# Free-molecular coagulation law for silane dust

## Statement

Silane diluted in nitrogen decomposes, $\mathrm{SiH_4\to Si+2H_2}$, in a nucleation burst that ends at $t=0$ and leaves $N_0$ dust particles per unit volume. The law rests on four premises.

1. The gas is uniform and is held at constant volume and temperature $T$. After the burst there is no nucleation, growth from vapour or loss to walls, so the dust volume fraction $F\ll1$ is fixed.
2. The particles are uncharged hard spheres of mass density $\rho$. Two that touch merge at once into one sphere.
3. Collisions are binary, and the particle velocities are uncorrelated and Maxwellian. The diameters are small compared with the mean free path of the gas and with the stopping length of a particle, so colliding particles approach on straight lines.
4. The size distribution is self-preserving: as a function of particle volume divided by mean particle volume, it has a fixed shape, the same for all clouds compared.

The number density $N$ and the number-mean diameter $\bar d$ are then

$$N=F^{-1/5}\left[\tfrac{5}{12}aK(t+\tau)\right]^{-6/5},\qquad \bar d=q\left(\frac{6}{\pi}\right)^{1/3}\left[\tfrac{5}{12}aKF(t+\tau)\right]^{2/5},\tag{1}$$

with

$$K=\left(\frac{3}{4\pi}\right)^{1/6}\left(\frac{6k_BT}{\rho}\right)^{1/2},\qquad \tau=\frac{12}{5aKF^{1/6}N_0^{5/6}}.\tag{2}$$

Here $k_B$ is the Boltzmann constant, and $a$ and $q$ are pure numbers fixed by the shape. For $t\gg\tau$ the initial density drops out, and at fixed temperature

$$N\propto F^{-1/5}t^{-6/5},\qquad \bar d\propto(Ft)^{2/5}.\tag{3}$$

Doubling $F$ thus multiplies the late-time diameter by 1.32 and the number density by 0.871: more dust gives fewer particles.

A model with one size class obeys (1) with $a=4\sqrt2$ and $q=1$.

## Collision kernel

Spheres of diameters $d_1$ and $d_2$ have the cross section $\pi(d_1+d_2)^2/4$. By premise 3 their mean relative speed is $(8k_BT/\pi\mu)^{1/2}$, where $\mu$ is the reduced mass. The kernel $\beta$ is the product of these two factors. For particle volumes $v$ and $u$, with $1/\mu=(1/v+1/u)/\rho$,

$$\beta(v,u)=K\,b(v,u),\qquad b(v,u)=\left(\frac1v+\frac1u\right)^{1/2}\left(v^{1/3}+u^{1/3}\right)^2.\tag{4}$$

Multiplying both volumes by $s$ multiplies the cross section by $s^{2/3}$ and the speed by $s^{-1/2}$. Hence

$$b(sv,su)=s^{1/6}\,b(v,u).\tag{5}$$

## The one-class model

Let all particles have one diameter $d$. Each collision removes one particle, and the dust volume is then shared equally among those that remain. This rule takes the place of premise 4 and leaves a single variable, because

$$N=\frac{6F}{\pi d^3}.$$

For equal spheres (4) gives $\beta=4(6k_BTd/\rho)^{1/2}$. Counting each pair once,

$$\frac{dN}{dt}=-\tfrac12\beta N^2=-2\left(\frac{6k_BTd}{\rho}\right)^{1/2}N^2.\tag{6}$$

At fixed $F$ we have $\dot N/N=-3\dot d/d$, where the dot is the time derivative, so

$$\dot d=\frac{4F}{\pi}\left(\frac{6k_BT}{\rho}\right)^{1/2}d^{-3/2}.$$

The power $d^{5/2}$ therefore grows linearly from its initial value $d_0^{5/2}$:

$$d^{5/2}=d_0^{5/2}+\frac{10}{\pi}\left(\frac{6k_BT}{\rho}\right)^{1/2}Ft.\tag{7}$$

Equivalently,

$$d=d_0\left(1+\frac t\tau\right)^{2/5},\qquad N=N_0\left(1+\frac t\tau\right)^{-6/5},\qquad \tau=\frac{\pi d_0^{5/2}}{10F}\left(\frac{\rho}{6k_BT}\right)^{1/2}.\tag{8}$$

Since $(6/\pi)^{5/6}(3/4\pi)^{1/6}=6/(\pi\sqrt2)$, these are (1) and (2) with $a=4\sqrt2$ and $q=1$. Let $N_\infty$ denote the pure power law, obtained from (1) by replacing $t+\tau$ with $t$. The approach to it is given by

$$\frac{N}{N_\infty}=\left(1+\frac\tau t\right)^{-6/5}.$$

## Numerical example

Take nitrogen at $T=$ 1000 K and $p=$ 10 kPa with a silane mole fraction $X=$ 0.1 %, all of which is converted to dust. The masses are $m_{\rm Si}=$ 28.09 amu for a silicon atom and $m_g=$ 28.01 amu for a nitrogen molecule. The model has an assumed particle density $\rho=$ 2300 kg/m³ and an assumed initial diameter $d_0=$ 1 nm, and the results below are those of this model.

The volume fraction is $F=Xp\,m_{\rm Si}/(\rho k_BT)=$ 1.47 × 10⁻⁸. Equation (8) gives $\tau=$ 0.113 ms and the following values.

| $t$ (ms) | $N$ (cm⁻³) | $d$ (nm) | $N/N_\infty$ |
|---|---|---|---|
| 0 | 2.81 × 10¹³ | 1 | 0 |
| 1 | 1.80 × 10¹² | 2.50 | 0.8797 |
| 10 | 1.27 × 10¹¹ | 6.04 | 0.9866 |
| 100 | 8.12 × 10⁹ | 15.1 | 0.9986 |
| 1000 | 5.13 × 10⁸ | 38.0 | 0.9999 |

To check the two lengths in premise 3, treat the gas as pure nitrogen made of hard spheres with an assumed diameter $\sigma=$ 0.4 nm. Its mean free path is $\lambda=k_BT/(\sqrt2\pi\sigma^2p)=$ 1940 nm.

For a slow sphere with $d\ll\lambda$ that reflects molecules specularly, Epstein's law gives the friction coefficient $f=\pi d^2\rho_g\bar c_g/3$. Here $\rho_g=pm_g/k_BT$ is the gas density and $\bar c_g$ the mean molecular speed. A particle of mass $m=\pi\rho d^3/6$ and mean thermal speed $\bar c$ has the stopping length

$$\ell=\frac{m\bar c}{f}=\frac{\rho d}{2\rho_g}\left(\frac{m_g}{m}\right)^{1/2}.$$

Both $\lambda/d$ and $\ell/d$ fall as $d$ grows. In the last row they are 51 and 29, so both lengths exceed ten diameters throughout the table.

The plot below shows $N(t)$ from (8) at $T=$ 1000 K and $p=$ 10 kPa: in the example it stays near $N_0$ for $t\ll\tau=$ 0.113 ms and then joins the power law $N_\infty\propto t^{-6/5}$. A cloud with the same $F$ and three times the initial diameter starts with fewer particles but joins the same line, because the initial density drops out. A cloud with the same $d_0$ and a tenth of the dust also starts with fewer particles, yet its curve crosses that of the example and ends higher by the factor 1.58, as (3) requires.

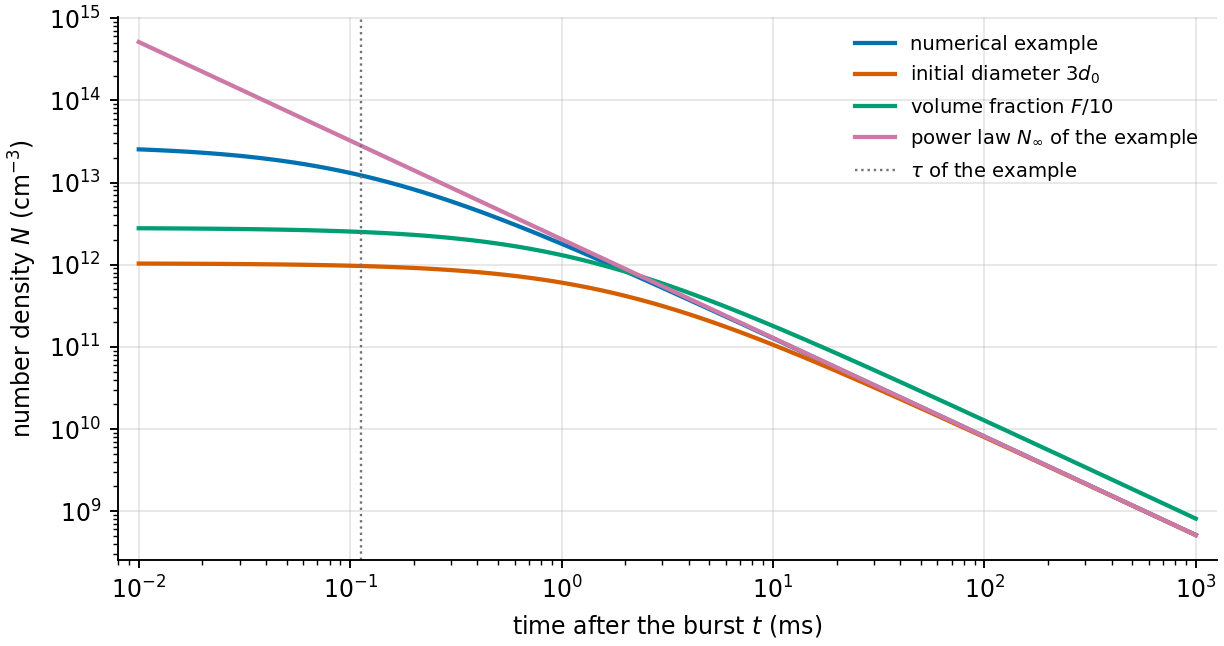

## Proof for a self-preserving distribution

Let $n(v,t)\,dv$ be the number density of particles with volumes between $v$ and $v+dv$. A collision removes particles of volumes $v$ and $u$ and creates one of volume $v+u$. For a function $\phi(v)$ for which the integrals converge, premises 1 to 3 give Smoluchowski's equation in the form

$$\frac{d}{dt}\int_0^\infty\!\phi\,n\,dv=\frac12\int_0^\infty\!\!\int_0^\infty\!\beta(v,u)\left[\phi(v+u)-\phi(v)-\phi(u)\right]n(v,t)\,n(u,t)\,dv\,du.\tag{9}$$

The choice $\phi=v$ makes the bracket vanish, which confirms that $F=\int vn\,dv$ is constant. With the mean volume $\bar v=F/N$, premise 4 reads

$$n(v,t)=\frac{N}{\bar v}\,\psi(x),\qquad x=\frac{v}{\bar v},\qquad \int_0^\infty\psi\,dx=\int_0^\infty x\psi\,dx=1.$$

Angle brackets will denote averages over scaled volumes $x$ and $y$ drawn independently from $\psi$. Define

$$a=\langle b(x,y)\rangle,\qquad q=\langle x^{1/3}\rangle,$$

and take $a$ to be finite. For $\phi=1$ the bracket in (9) equals $-1$, and (5) takes $\bar v^{1/6}$ outside the integral:

$$\frac{dN}{dt}=-\tfrac12aK\bar v^{1/6}N^2=-\tfrac12aKF^{1/6}N^{11/6}.\tag{10}$$

Because the shape is fixed, $a$ is constant, and integration gives

$$N^{-5/6}=N_0^{-5/6}+\tfrac{5}{12}aKF^{1/6}t.$$

This is the first formula of (1), with $\tau$ as in (2). The second follows from $\bar d=q(6\bar v/\pi)^{1/3}$ and $\bar v=F/N$. The limit $t\gg\tau$ gives (3).

## Comparison of the model with the general law

The one-class model is (10) with $\psi=\delta(x-1)$, for which $a=b(1,1)=4\sqrt2$ and $q=1$. Its exponents are those of every self-preserving shape. Label its results with the subscript 1. At equal $F$, $T$, $\rho$ and late time $t$, another shape changes the prefactors by

$$\frac{N}{N_1}=\left(\frac{4\sqrt2}{a}\right)^{6/5},\qquad \frac{\bar d}{d_1}=q\left(\frac{a}{4\sqrt2}\right)^{2/5}.\tag{11}$$

A shape that solves (9) must also balance the second moment $M_2=\int v^2n\,dv=\langle x^2\rangle F^2/N$, taken to be finite. The choice $\phi=v^2$ gives $\dot M_2=KN^2\bar v^{13/6}\langle xy\,b\rangle$, while (10) gives $\dot M_2=\tfrac12a\langle x^2\rangle KN^2\bar v^{13/6}$. A necessary condition is therefore

$$Q\equiv\frac{2\langle xy\,b\rangle}{a\langle x^2\rangle}=1.\tag{12}$$

The one-class model has $Q=2$: sharing the volume equally removes half of the growth of $M_2$ that the collisions produce.

For a broad trial shape take $\psi=e^{-x}$, which has $q=\Gamma(4/3)$ and $\langle x^2\rangle=2$. Put $x=s\xi$ and $y=s(1-\xi)$, so that $dx\,dy=s\,ds\,d\xi$ and

$$b=s^{1/6}\,\frac{\left[\xi^{1/3}+(1-\xi)^{1/3}\right]^2}{\left[\xi(1-\xi)\right]^{1/2}}.$$

The averages separate into gamma functions $\Gamma$ and Euler beta functions $B$:

$$a=2\,\Gamma\!\left(\tfrac{13}{6}\right)\left[B\!\left(\tfrac76,\tfrac12\right)+B\!\left(\tfrac56,\tfrac56\right)\right],\qquad \langle xy\,b\rangle=2\,\Gamma\!\left(\tfrac{25}{6}\right)\left[B\!\left(\tfrac{13}{6},\tfrac32\right)+B\!\left(\tfrac{11}{6},\tfrac{11}{6}\right)\right].$$

| Shape | $a$ | $q$ | $N/N_1$ | $\bar d/d_1$ | $Q$ |
|---|---|---|---|---|---|
| One class | 5.66 | 1 | 1 | 1 | 2 |
| Exponential | 7.00 | 0.893 | 0.775 | 0.972 | 0.975 |

Replacing one class by the exponential shape lowers the late-time number density by 23 % and the mean diameter by 2.8 %. Neither shape satisfies (12), so each prefactor belongs to its own model. The exponents in (3) follow from the number balance, the fixed volume fraction, the fixed shape with finite $a$ and the degree $1/6$ of the kernel, and the one-class model retains all four.